# Two records of one relaxing atom

An atom moves along a line towards its resting place in ever shorter steps. At each stop we record its energy and force. A Gaussian process, a statistical model of the energy curve, learns from the last two stops, a distance $h$ apart. Its prior energy deviation is $s=2$ eV and its correlation length is $\ell=0.5$ Å.

Scale the four data to unit prior variance. The least eigenvalue $\lambda$ of their correlation matrix then shows how close one datum is to being redundant. The data sheet gives $\lambda$ for three priors, from the roughest (Matérn 3/2) to the smoothest (squared exponential).

**Problem.** How much can the second energy still tell us when the step is 0.01 Å? At what step does double precision lose this information?

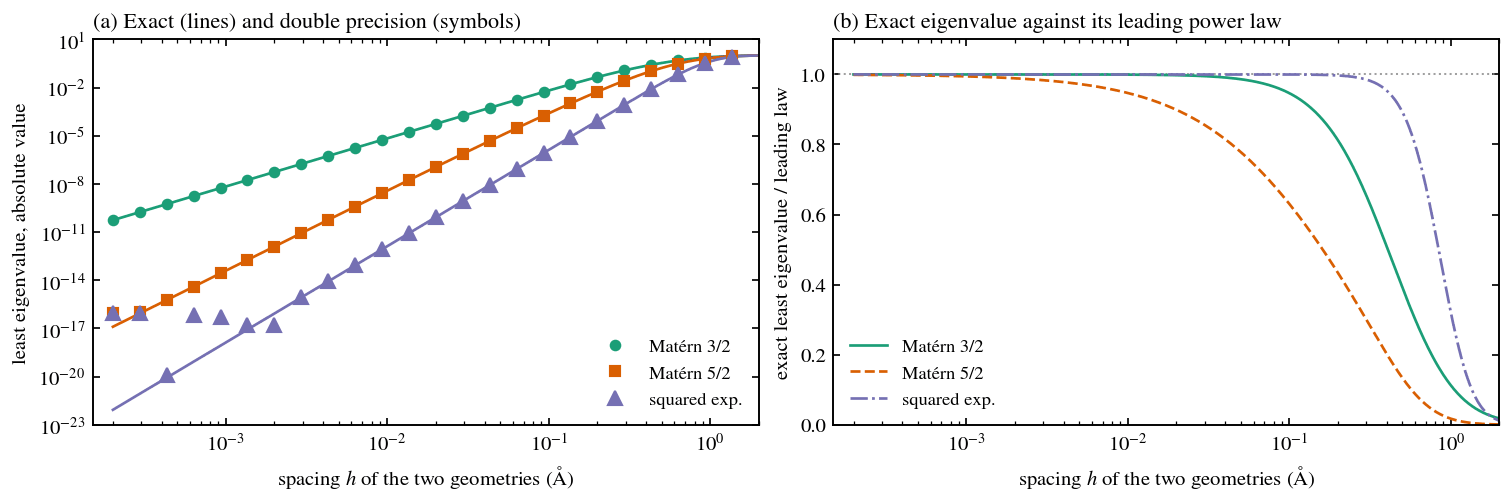

## The step is 0.01 Å

The mean force times the step already predicts most of the energy difference. For small $h/\ell$, the prior deviation that remains once the force sum is known is

$$\sigma\approx s\sqrt{2\lambda}.$$

In panel (a), go up from $h=10^{-2}$ Å. The top line gives $\lambda\approx7\times10^{-6}$, so $\sigma\approx7$ meV. The bottom line gives about $10^{-12}$, so $\sigma\approx3$ μeV. The same atom and the same step leave room for very different surprises, because a smooth prior lets the force bend less between the stops. The middle line gives the value for Matérn 5/2.

## The steps shrink further

Follow the triangles to the left until they leave their line. Beyond that point most of them scatter below about $10^{-16}$, which we take as the rounding level $\varepsilon$. The bottom line obeys $\lambda=(h/\ell)^6/48$ at small $h$, so it reaches this level at

$$h=\ell\,(48\,\varepsilon)^{1/6}\approx0.002\ \text{Å}.$$

Compare this with the step at which the triangles depart. One triangle further left lies on the line again, but its neighbours on both sides are far too high: its rounding error merely happened to be small.

The circles never depart within the plot, so their limit needs an extrapolation. Panel (b) supports it: towards small $h$ the solid curve is flat at 1, so the leading law, $\lambda\propto h^3$, holds. At the left edge of panel (a), $h=2\times10^{-4}$ Å and $\lambda\approx5\times10^{-11}$. Hence

$$h\approx2\times10^{-4}\ \text{Å}\times\left(\frac{10^{-16}}{5\times10^{-11}}\right)^{1/3}\approx2.5\times10^{-6}\ \text{Å}.$$

## Noise comes first

Suppose the energies carry independent noise of 0.2 meV, and the scaled forces carry the same relative noise. Its scaled variance is $(0.0002/2)^2=10^{-8}$. Lay a ruler across panel (a) at that height. It meets the bottom line at a step about twenty times longer than the rounding limit. For the smoothest prior, noise therefore drowns the atom's fourth datum well before the arithmetic does.